Appendix: Temperature sensitivity of a free-evaporation source

Conventions. T is the absolute temperature of the evaporating surface, p(T) the equilibrium vapour pressure, m the mass of a vapour particle, k the Boltzmann constant and R the molar gas constant. J is the number of particles that leave unit surface area per unit time. ΔH(T) is the molar enthalpy of vaporisation at temperature T, counted positive when heat is absorbed and referred to one mole of vapour particles. The vapour is an ideal gas of a single species. Free evaporation means that no emitted particle returns to the surface.

Problem 1. Impingement from an equilibrium vapour

A surface is in contact with its equilibrium vapour at temperature T and pressure p. Find the number of vapour particles that strike unit area per unit time.

Solution. Let u be the velocity component towards the surface. Its Maxwell distribution is

f(u) = √(m/(2πkT)) exp(−mu²/(2kT)).

Particles with velocity component between u and u + du strike unit area at the rate n u f(u) du, where n = p/(kT) is the number density. Particles with u > 0 move towards the surface, so

Z = n ∫₀^∞ u f(u) du = n √(m/(2πkT)) · kT/m = n √(kT/(2πm)).

Inserting n gives

Z = p/√(2πmkT).   (1)

At fixed pressure the impingement rate falls as T^(−1/2): the density falls as 1/T, while the mean speed rises as T^(1/2).

Problem 2. From equilibrium to free evaporation

At equilibrium a fraction α of the impinging particles condenses and the rest is reflected. The vapour is then removed. Assume that emission is set by the state and temperature of the surface, and that removing the vapour changes neither. Find J.

Solution. At equilibrium the amount of condensed phase is constant, so emission balances condensation:

J = αZ.

By the stated assumption the emission keeps this value after the vapour is removed. With equation (1),

J = α p(T)/√(2πmkT).   (2)

Here α serves as the evaporation coefficient. The pressure in equation (2) is the equilibrium pressure at the surface temperature, not the pressure in the evacuated chamber.

Problem 3. Slope of the vapour pressure

Find d ln p/d ln T along the coexistence line. Neglect the molar volume of the condensed phase against that of the vapour.

Solution. Let s and v be molar entropy and molar volume, with subscript c for the condensed phase and g for the vapour. The chemical potentials of the two phases are equal along the coexistence line, and so are their changes:

−s_c dT + v_c dp = −s_g dT + v_g dp.

Hence

dp/dT = (s_g − s_c)/(v_g − v_c).

Equal chemical potentials also give s_g − s_c = ΔH/T. With v_c neglected and v_g = RT/p,

dp/dT = p ΔH/(RT²).

Multiplication by T/p yields

d ln p/d ln T = ΔH(T)/(RT).   (3)

No constancy of ΔH was used. As an example, let ΔH(T) = H₀ + C(T − T₀) with constant C. Integration of equation (3) from T₀ to T then gives

ln[p(T)/p(T₀)] = [(H₀ − CT₀)/R](1/T₀ − 1/T) + (C/R) ln(T/T₀).   (4)

Differentiating equation (4) returns equation (3) with the local value ΔH(T). The temperature dependence of ΔH therefore adds no separate term to the slope.

Problem 4. Sensitivity of the flux and of the deposition rate

The evaporation coefficient α and the evaporating area A are constant. A fixed fraction of the emitted particles is incorporated in a film of fixed area and fixed particle density. Find the factor that converts a small relative temperature error into a relative error of the deposition rate.

Solution. The logarithm of equation (2) is

ln J = ln p(T) − ½ ln T + constant.

Differentiation with respect to ln T and use of equation (3) give

S ≡ d ln J/d ln T = ΔH(T)/(RT) − 1/2.   (5)

The deposition rate G, expressed as film thickness per unit time, is J times the area A, the incorporated fraction and the reciprocals of film area and particle density. All these factors are constant here, so d ln G = d ln J. To first order in the temperature error δT,

δG/G = S δT/T.   (6)

The term −1/2 is the sum of −1 from the density at fixed pressure and +1/2 from the mean speed. The rate rises with temperature when ΔH > RT/2.

Problem 5. Errors of finite size

Let ΔH be constant over the interval between T and T + δT, and put x = δT/T with |x| < 1. Find the rate ratio r(x) = G(T + δT)/G(T) and its expansion to second order. Then find the mean rate when the temperature spends equal times at T + δT and T − δT, with the flux following the temperature without delay.

Solution. For constant ΔH, equation (3) integrates to p ∝ exp(−ΔH/(RT)). The change of the exponent is

(ΔH/R)[1/T − 1/(T + δT)] = [ΔH/(RT)] x/(1 + x).

From equation (5), ΔH/(RT) = S + 1/2, where S is taken at T. Together with the factor T^(−1/2) this gives

r(x) = (1 + x)^(−1/2) exp[(S + 1/2) x/(1 + x)].   (7)

Expansion of the logarithm gives

ln r = (S + 1/2)(x − x²) − ½(x − x²/2) + O(x³) = Sx − (S + 1/4)x² + O(x³).

Exponentiation adds S²x²/2, so

r(x) = 1 + Sx + Qx² + O(x³), with Q = S²/2 − S − 1/4.   (8)

In the mean of r(x) and r(−x) the odd powers cancel:

½[r(x) + r(−x)] = 1 + Qx² + O(x⁴).   (9)

For positive S, the coefficient Q is positive when S > 1 + √(3/2). A symmetric temperature fluctuation of sufficiently small amplitude then raises the mean rate, although the mean temperature is unchanged.

Problem 6. A gallium cell at 1200 K

A gallium cell has a nominal surface temperature of 1200 K. It is modelled as a free-evaporation source that meets the conditions of Problems 1 to 5, with an assumed constant enthalpy of vaporisation of 260 kJ/mol. The numbers below belong to this model.

(a) Find S.
(b) Find the rate change when the surface is 5 K hotter or colder than nominal.
(c) Find the temperature error that raises the rate by 1 %.
(d) Find the change of the mean rate when the temperature alternates between the two values of part (b), with equal times at each and no delay in the flux.

Solution. (a) The enthalpy term is

ΔH/(RT) = 26.06,

and equation (5) gives

S = 26.06 − 1/2 = 25.56.

A small relative temperature error is thus multiplied by 25.6 in the deposition rate. Omitting the term −1/2 would overstate S by 2.0 %. A change of the assumed enthalpy by 10 kJ/mol would shift S by 1.00, since ∂S/∂ΔH = 1/(RT) at fixed temperature.

(b) The relative temperature error has magnitude δT/T = 0.417 %. Equation (6) predicts a rate change of ±10.6 %. Equation (7) gives the values for finite errors:

Hotter by 5 K: the rate rises by 11.2 %.
Colder by 5 K: the rate falls by 10.1 %.

The rise exceeds the linear estimate and the fall is smaller than it, in accord with the positive value of Q at this S.

The linear estimate of equation (6) and the second-order expansion (8) are compared with the full rate change from equation (7) as functions of the temperature error, for a nominal temperature of 1200 K and ΔH = 260 kJ/mol. The straight line touches the full curve at δT = 0 and lies below it on both sides, so it understates the rise and overstates the fall. The second-order curve stays closer to the full result, but it too departs from it at larger errors.

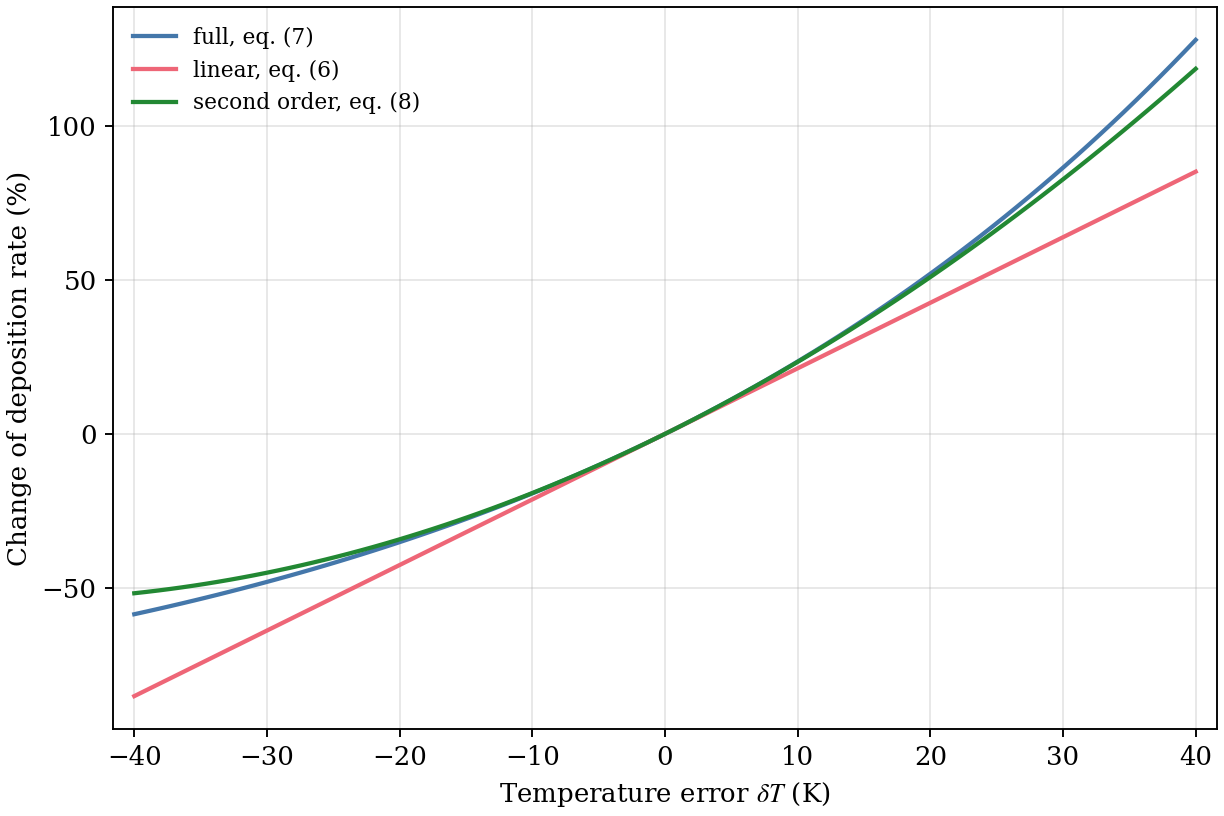

(c) Solving equation (6) for the temperature error gives

δT = T (δG/G)/S = 0.470 K.

Solving r(x) = 1 + δG/G with equation (7) gives 0.467 K. The surface temperature must therefore stay within this margin above nominal if the rate is to exceed its nominal value by no more than 1 %.

(d) The mean of the two rates from equation (7) lies 0.523 % above the nominal rate. The second-order term Qx² of equation (9) gives 0.522 %. The fluctuation leaves the mean temperature at 1200 K, but it shifts the mean deposition rate upwards.